# Dispersion error and non-variational convergence of finite differences

## The stencil and the claim

**Student:** A grid has fewer degrees of freedom than the continuum, and by the Rayleigh–Ritz principle a restriction of the wave function cannot lower the energy. How can a finite-difference kinetic energy come out too low?

**Lecturer:** Rayleigh–Ritz keeps the operator and restricts the functions. A finite difference replaces the operator, so we have to calculate the sign of the error. Take a uniform grid of spacing $h$, infinite or periodic, and the kinetic operator $-(\hbar^2/2m_e)\,d^2/dx^2$. Replace the second derivative by a symmetric stencil on $2N+1$ points:

$$
(D_Nf)(x)=\frac1{h^2}\sum_{m=1}^{N}c_m\,[f(x+mh)-2f(x)+f(x-mh)]. \tag{1}
$$

By "order $2N$" I mean that $D_Nf=f''$ for every polynomial of degree up to $2N+1$. Translation invariance lets us impose this at $x=0$. Constants and odd powers satisfy it through the form of (1), and the even powers $x^{2j}$ give $N$ conditions:

$$
\sum_{m=1}^{N}c_m\,m^{2j}=\delta_{j1},\qquad j=1,\dots,N. \tag{2}
$$

**Student:** Those are conditions on polynomials. Where is the energy?

**Lecturer:** Apply (1) to $e^{ikx}$ and write $\theta=kh$. The plane wave is an eigenfunction, $-D_Ne^{ikx}=k_{\rm eff}^2e^{ikx}$, with

$$
K_N(\theta)\equiv(k_{\rm eff}h)^2=2\sum_{m=1}^{N}c_m(1-\cos m\theta). \tag{3}
$$

This function is the symbol of the stencil, and the kinetic energy of the wave is $\hbar^2K_N/(2m_eh^2)$. Values of $\theta$ that differ by $2\pi$ give the same grid function, so we label waves by the first zone, $-\pi<\theta\le\pi$. The symbol is even, so it suffices to treat $\theta\ge0$.

Introduce the abbreviations

$$
s=2\sin\frac\theta2,\qquad B_n=\binom{2n}{n},\qquad a_n=\frac{2}{n^2B_n}.
$$

My first claim is that the symbol is a truncation of a series of positive terms for $\theta^2$:

$$
K_N(\theta)=\sum_{n=1}^{N}a_ns^{2n},\qquad \theta^2=\sum_{n=1}^{\infty}a_ns^{2n}\quad(|\theta|\le\pi). \tag{4}
$$

My second is that the relative error of the kinetic energy, $\varepsilon_N=K_N/\theta^2-1$, is negative for every nonzero $\theta$ in the zone, and that at fixed $N$ and small $\theta$

$$
\varepsilon_N(\theta)=-\frac{2\,\theta^{2N}}{(N+1)^2\binom{2N+2}{N+1}}+O(\theta^{2N+2}). \tag{5}
$$

The coefficient of $-\theta^{2N}$ is $a_{N+1}$. We will write $R_N=\theta^2-K_N$ for the deficit.

## First derivation: a power series in the three-point symbol

**Student:** The natural small parameter is $\theta$. Why bring in $s$?

**Lecturer:** Because the symbol is a polynomial in $s^2=2-2\cos\theta$. The function $\cos m\theta$ is the Chebyshev polynomial of degree $m$ in $\cos\theta=1-s^2/2$. Hence $1-\cos m\theta$ has degree $m$ in $s^2$ and no constant term. For $m=1,\dots,N$ these functions form a basis of the polynomials in $s^2$ of degree at most $N$ that vanish at zero. Choosing the $N$ weights is therefore the same as choosing such a polynomial.

Now expand the cosines in (3). The coefficient of $\theta^{2j}$ is proportional to the sum in (2), so the order conditions are equivalent to

$$
K_N=\theta^2+O(\theta^{2N+2}).
$$

Since $s=\theta+O(\theta^3)$, the remainder can equally be written $O(s^{2N+2})$. A polynomial of degree at most $2N$ in $s$ that matches a function to this order is its Taylor polynomial. So the stencil exists, it is unique, and its symbol is the Taylor polynomial of

$$
y(s)=\theta^2=4\arcsin^2\frac s2 .
$$

**Student:** Then you have to square the arcsine series, and I see no closed form coming out of that convolution.

**Lecturer:** A differential equation avoids the convolution. From $ds/d\theta=\cos(\theta/2)=\sqrt{1-s^2/4}$ we get

$$
\sqrt{4-s^2}\;\frac{dy}{ds}=4\theta .
$$

Differentiate once more with respect to $s$ and multiply by $\sqrt{4-s^2}$:

$$
(4-s^2)\frac{d^2y}{ds^2}-s\frac{dy}{ds}=8. \tag{6}
$$

The function $y$ is even, vanishes at zero and is analytic for $|s|<2$. We may therefore insert $y=\sum_{n\ge1}y_ns^{2n}$ and compare powers. The constant term gives $y_1=1$. The power $s^{2n}$ gives

$$
4(2n+2)(2n+1)\,y_{n+1}-[2n(2n-1)+2n]\,y_n=0,
$$

that is,

$$
y_{n+1}=\frac{n^2}{(2n+1)(2n+2)}\,y_n .
$$

Every ratio is positive. Multiplying the ratios from $1$ to $n-1$ yields

$$
y_n=\frac{2\,[(n-1)!]^2}{(2n)!}=\frac{2}{n^2B_n}=a_n .
$$

This proves (4) inside the zone. The first coefficients are $1$, $1/12$, $1/90$ and $1/560$.

**Student:** Inside, yes. But the zone edge is $s=2$, the branch point of the arcsine, and the alternating grid function sits right there.

**Lecturer:** Positivity covers that point. As $s$ rises to $2$, every term increases, so the monotone convergence theorem lets us exchange the limit and the sum. The function $y$ is continuous there, and the series sums to $\pi^2$. On the whole zone, then,

$$
R_N=\sum_{n=N+1}^{\infty}a_ns^{2n}, \tag{7}
$$

which is positive unless $\theta=0$. For small $\theta$ it equals $a_{N+1}\theta^{2N+2}+O(\theta^{2N+4})$. Dividing by $-\theta^2$ gives (5).

**Student:** I still distrust the positivity. The five-point stencil has weights of both signs.

**Lecturer:** Those signs come from expanding the powers of $s$ in cosines. With $s^4=6-8\cos\theta+2\cos2\theta$,

$$
K_2=s^2+\frac{s^4}{12}=\frac52-\frac83\cos\theta+\frac16\cos2\theta .
$$

Comparison with (3) gives $c_1=4/3$ and $c_2=-1/12$. A negative weight and a positive series describe the same operator in two bases.

## Second derivation: interpolation weights and an integral remainder

**Student:** That argument never found the general weights, and it leaned on an infinite series. Can you get the sign from the stencil itself, with finite sums?

**Lecturer:** Yes. Start again from (1), and use nothing from the first derivation. For a polynomial $f$ of degree at most $2N+1$, form the three-point quotient at a variable step $\sqrt z$:

$$
q(z)=\frac{f(\sqrt z)-2f(0)+f(-\sqrt z)}{z}.
$$

The odd powers cancel, so $q$ is a polynomial in $z$ of degree at most $N-1$, with $q(0)=f''(0)$. Every polynomial of that degree arises from some $f$. The requirement $D_Nf(0)=f''(0)$ now reads

$$
\sum_{m=1}^{N}m^2c_m\,q(m^2h^2)=q(0).
$$

Thus the numbers $m^2c_m$ extrapolate a polynomial from the $N$ distinct nodes $m^2h^2$ to zero. Lagrange's interpolation formula fixes them uniquely:

$$
m^2c_m=\prod_{l\ne m}\frac{l^2}{(l-m)(l+m)},
$$

where $l$ runs from $1$ to $N$. The three products are

$$
\prod_{l\ne m}l^2=\frac{(N!)^2}{m^2},\qquad
\prod_{l\ne m}(l-m)=(-1)^{m-1}(m-1)!\,(N-m)!,
$$

$$
\prod_{l\ne m}(l+m)=\frac{(N+m)!}{2m\;m!}.
$$

Together they give

$$
c_m=\frac{2(-1)^{m+1}}{m^2B_N}\binom{2N}{N+m}. \tag{8}
$$

**Student:** Now the symbol is an alternating sum with an awkward $1/m^2$. Its error has no visible sign.

**Lecturer:** Two derivatives with respect to $\theta$, which I denote by primes, remove the $1/m^2$. From (3) and (8),

$$
K_N''=\frac{4}{B_N}\sum_{m=1}^{N}(-1)^{m+1}\binom{2N}{N+m}\cos m\theta .
$$

Compare this with the binomial theorem applied to $s^{2N}=(-1)^N(e^{i\theta/2}-e^{-i\theta/2})^{2N}$:

$$
s^{2N}=B_N+2\sum_{m=1}^{N}(-1)^m\binom{2N}{N+m}\cos m\theta .
$$

The same sum appears in both. Eliminating it leaves

$$
K_N''=2-\frac{2s^{2N}}{B_N}. \tag{9}
$$

The parabola $\theta^2$ has second derivative $2$, so the curvature of the grid band nowhere exceeds that of the free band. Both functions have zero value and zero slope at $\theta=0$. Integrating twice gives

$$
R_N(\theta)=\frac{2}{B_N}\int_0^\theta(\theta-t)\left(2\sin\frac t2\right)^{2N}dt . \tag{10}
$$

The integrand is non-negative and vanishes at isolated points, so $R_N>0$ for every $\theta>0$.

**Student:** That settles the sign. Does it give the same coefficient? You have $B_N$ where (5) has $B_{N+1}$.

**Lecturer:** Substitute $t=\theta u$ and divide by $-\theta^2$:

$$
\varepsilon_N(\theta)=-\frac{2}{B_N}\int_0^1(1-u)\left(2\sin\frac{\theta u}{2}\right)^{2N}du . \tag{11}
$$

For $0<\theta\le\pi$ and $0<u<1$, the sine is concave and lies between its chord and its tangent at the origin, so $su<2\sin(\theta u/2)<\theta u$. Both bounds lead to the integral

$$
\int_0^1(1-u)\,u^{2N}du=\frac1{(2N+1)(2N+2)}.
$$

The factorials in the binomial coefficients give

$$
(2N+1)(2N+2)B_N=(N+1)^2B_{N+1}, \tag{12}
$$

and therefore

$$
a_{N+1}s^{2N}<-\varepsilon_N(\theta)<a_{N+1}\theta^{2N}. \tag{13}
$$

The two bounds differ by $O(\theta^{2N+2})$, which proves (5). We have also learned that the leading term overstates the size of the error throughout the zone.

**Student:** You still owe me (4), and you may not borrow the arcsine.

**Lecturer:** Use $(s')^2=1-s^2/4$ and $s''=-s/4$. They give

$$
(s^{2n})''=2n(2n-1)\,s^{2n-2}-n^2s^{2n}.
$$

Multiply by $a_n$ and use (12) with $N=n-1$:

$$
(a_ns^{2n})''=\frac{2s^{2n-2}}{B_{n-1}}-\frac{2s^{2n}}{B_n}.
$$

By (9) the right side is $(K_n-K_{n-1})''$, where $K_0=0$. The functions $a_ns^{2n}$ and $K_n-K_{n-1}$ both have zero value and slope at the origin, so they are equal. Summing from $n=1$ to $N$ gives the finite sum in (4).

For the infinite sum we need $R_N\to0$. By (10), $R_N$ increases with $\theta$, so it suffices to bound it at $\pi$. On $0\le t\le\pi$ concavity gives $\pi-t\le\pi\cos(t/2)$. With $\sigma=2\sin(t/2)$,

$$
R_N(\pi)\le\frac{2\pi}{B_N}\int_0^2\sigma^{2N}d\sigma=\frac{4\pi\,4^N}{(2N+1)B_N}.
$$

Stirling's formula gives $B_N\sim4^N/\sqrt{\pi N}$, so this bound falls to zero as $N^{-1/2}$. That completes (4), zone edge included.

## What each route assumes

**Student:** The two routes agree, but they could be sharing a hidden premise. What went into each?

**Lecturer:** They share the definition of the problem: a uniform grid without walls, a constant mass, a symmetric stencil on $2N+1$ points, and weights fixed by (2). Uniformity and the absence of walls make plane waves eigenfunctions. Symmetry makes the symbol real and even.

The first route adds the analyticity of the arcsine for $|s|<2$, the uniqueness of Taylor polynomials, and monotone convergence at the edge. It needs $|\theta|\le\pi$ in order to recover $\theta$ from $s$. Outside that range the series sums to the square of the angle folded back into the zone. This route needs no explicit weights, and its sign comes from a recurrence with positive ratios.

The second route adds the uniqueness of Lagrange interpolation at distinct nodes and the binomial theorem. Up to (10) it uses finite sums and two integrations, so (10) holds for every real $\theta$. Its sign comes from an even power under an integral. We used the restriction to the zone for (13) and for the limit $N\to\infty$, and that limit also used Stirling's formula.

**Student:** Is the full set of conditions (2) needed? Perhaps every symmetric stencil that converges gives too little energy.

**Lecturer:** Take the five-point stencil with symbol $s^2+bs^4$. It satisfies the first condition in (2) for any $b$, so at fixed $k$ its kinetic energy converges to the continuum value as $h\to0$. By (4) its symbol differs from $\theta^2$ by $(b-1/12)\theta^4+O(\theta^6)$. For $b>1/12$ it overestimates the kinetic energy of long waves. Symmetry and convergence at fixed $k$ together do not fix the sign.

## Why the convergence is not variational

**Student:** So far you have treated single plane waves. What about a general state?

**Lecturer:** Take a periodic box with more than $2N$ grid points. Any grid function is a sum of the plane waves allowed in the first zone, with amplitudes $A_k$ normalised by $\sum_k|A_k|^2=1$. The same sum at continuous $x$ defines its trigonometric interpolant. Let $T$ be the continuum kinetic energy of that interpolant and $T_N$ the stencil's value. Both operators are diagonal in $k$, so

$$
T-T_N=\frac{\hbar^2}{2m_eh^2}\sum_k|A_k|^2R_N(kh)\ge0, \tag{14}
$$

with equality just for the constant function.

For free electrons, each level with $k\ne0$ therefore lies below its continuum value, whereas a Rayleigh–Ritz level cannot. By (4) the level rises when $N$ increases. By (11) it also rises when $h$ decreases at fixed $k$, because the integrand grows with $\theta$ within the zone. Both refinements approach the answer from below. Of two such calculations, the one with the lower energy is the less accurate.

**Student:** Then I can at least use the grid energy as a lower bound when there is a potential.

**Lecturer:** That does not follow. Let the potential act by multiplication with its values at the grid points. At fixed grid, going from $N$ to $N+1$ adds an operator with the non-negative symbol $\hbar^2a_{N+1}s^{2N+2}/(2m_eh^2)$. By the min–max theorem, no eigenvalue in the ordered list decreases. Their limits, however, belong to a Hamiltonian that still contains the sampled potential.

Take $V(x)=V_0\cos(2\pi x/h)$ with $V_0>0$ and grid points at the multiples of $h$. The grid sees the constant $V_0$, so its lowest eigenvalue is $V_0$ for every $N$. In the continuum a constant trial function has energy zero, so the ground state lies at or below zero. Here the grid energy is too high, while the free levels were too low. The sign theorem concerns the kinetic energy in (14), and the total energy has no general sign of error.

## A free-electron band in numbers

**Student:** How large is the deficit for the occupied states of a metal?

**Lecturer:** Take a free-electron model of a wiring metal, infinite, spin-degenerate and at zero temperature. Let the sphere that holds one electron have an assumed radius $r_s$ of 2.5 bohr; the numbers that follow belong to this model. Use a cubic grid with a spacing of 0.5 bohr and apply (1) along each axis, so that the band is

$$
E_N(\mathbf k)=\frac{\hbar^2}{2m_eh^2}\sum_{i=x,y,z}K_N(k_ih).
$$

The Fermi wave number $k_F=(9\pi/4)^{1/3}/r_s$ is 14.5 nm⁻¹, and the Fermi energy $E_F=\hbar^2k_F^2/2m_e$ is 8.02 eV. The angle $\theta_F=k_Fh$ is 0.384, so the Fermi sphere lies inside the zone. At $|\mathbf k|=k_F$ the relative error is $\varepsilon_N(\theta_F)$ along [100] and $\varepsilon_N(\theta_F/\sqrt3)$ along [111].

For the mean energy, keep the continuum Fermi sphere occupied. Slicing the sphere shows that $u=k_x/k_F$ has the distribution $\tfrac34(1-u^2)$ on $-1\le u\le1$. The three axes contribute equally, so the error per electron is

$$
\Delta E_N=-\frac{\hbar^2}{2m_eh^2}\,\frac92\int_0^1(1-u^2)\,R_N(\theta_Fu)\,du . \tag{15}
$$

Inserting the leading term of $R_N$ and dividing by the continuum mean $\tfrac35E_F$ gives

$$
\frac{\Delta E_N}{\tfrac35E_F}=-\frac{15\,a_{N+1}\theta_F^{2N}}{(2N+3)(2N+5)}+O(\theta_F^{2N+2}).
$$

The table uses the full symbol (4), except in the column for the leading term.

| Order $2N$ | Relative error, [100] | Leading term (5), [100] | Relative error, [111] | $\Delta E_N$ from (15), meV |
|---|---|---|---|---|
| 2 | −0.0122 | −0.0123 | −0.00409 | −25.2 |
| 4 | −2.38 × 10⁻⁴ | −2.41 × 10⁻⁴ | −2.67 × 10⁻⁵ | −0.274 |
| 6 | −5.58 × 10⁻⁶ | −5.71 × 10⁻⁶ | −2.10 × 10⁻⁷ | −0.00410 |
| 8 | −1.45 × 10⁻⁷ | −1.50 × 10⁻⁷ | −1.83 × 10⁻⁹ | −7.36 × 10⁻⁵ |

Every error is negative, and each [100] error is smaller in size than its leading term, as (13) requires.

**Student:** The two directions disagree, so the grid band is anisotropic. Could refilling the states undo the deficit?

**Lecturer:** The anisotropy follows from (5), which makes the leading error along [111] smaller by the factor $3^N$. For the three-point stencil, the two states at $|\mathbf k|=k_F$ are split by 65.2 meV. But filling the lowest grid levels with the same number of electrons cannot give a higher sum than filling the sphere. Refilling can deepen the deficit and cannot remove it.

**Student:** And does the small error at eighth order hold for every wave the grid can represent?

**Lecturer:** No, it relies on the factor $\theta^{2N}$. At the zone edge along an axis, the three-point stencil returns the fraction $4/\pi^2$ of the kinetic energy, or 40.5 percent. The eighth-order stencil returns $K_4(\pi)/\pi^2$, or 65.9 percent. By (11) these are the worst cases in the zone. For a state built from waves with $|k_i|\le k_{\max}\le\pi/h$ on each axis, (13) and (14) guarantee a relative kinetic deficit between zero and $a_{N+1}(k_{\max}h)^{2N}$.

The plot below shows the symbols $K_N(\theta)$ for $N=1$ to $4$ together with the continuum parabola $\theta^2$, from the zone centre to the edge at $\theta=\pi$. Every grid band lies below the parabola and rises toward it as $N$ increases. At the Fermi angle of our model, $\theta_F$ = 0.384, the curves can hardly be told apart, but each grid band flattens toward the zone edge, where its deficit $R_N$ is largest.

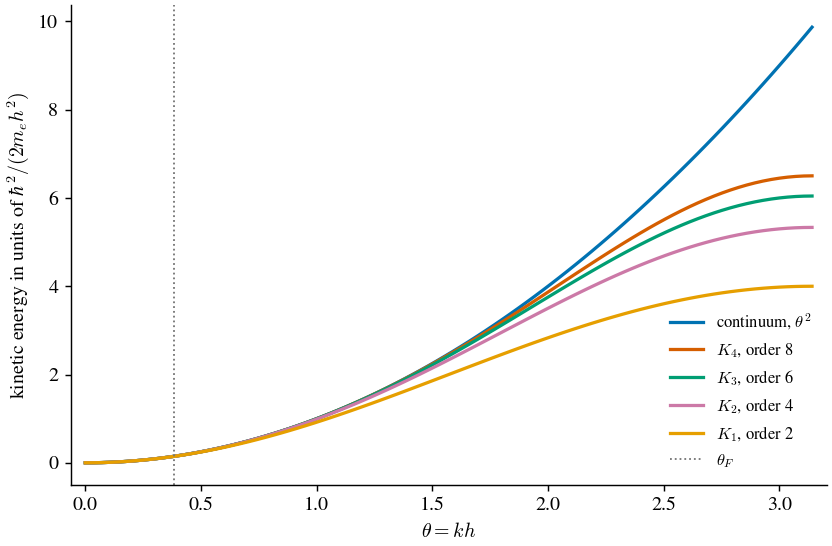

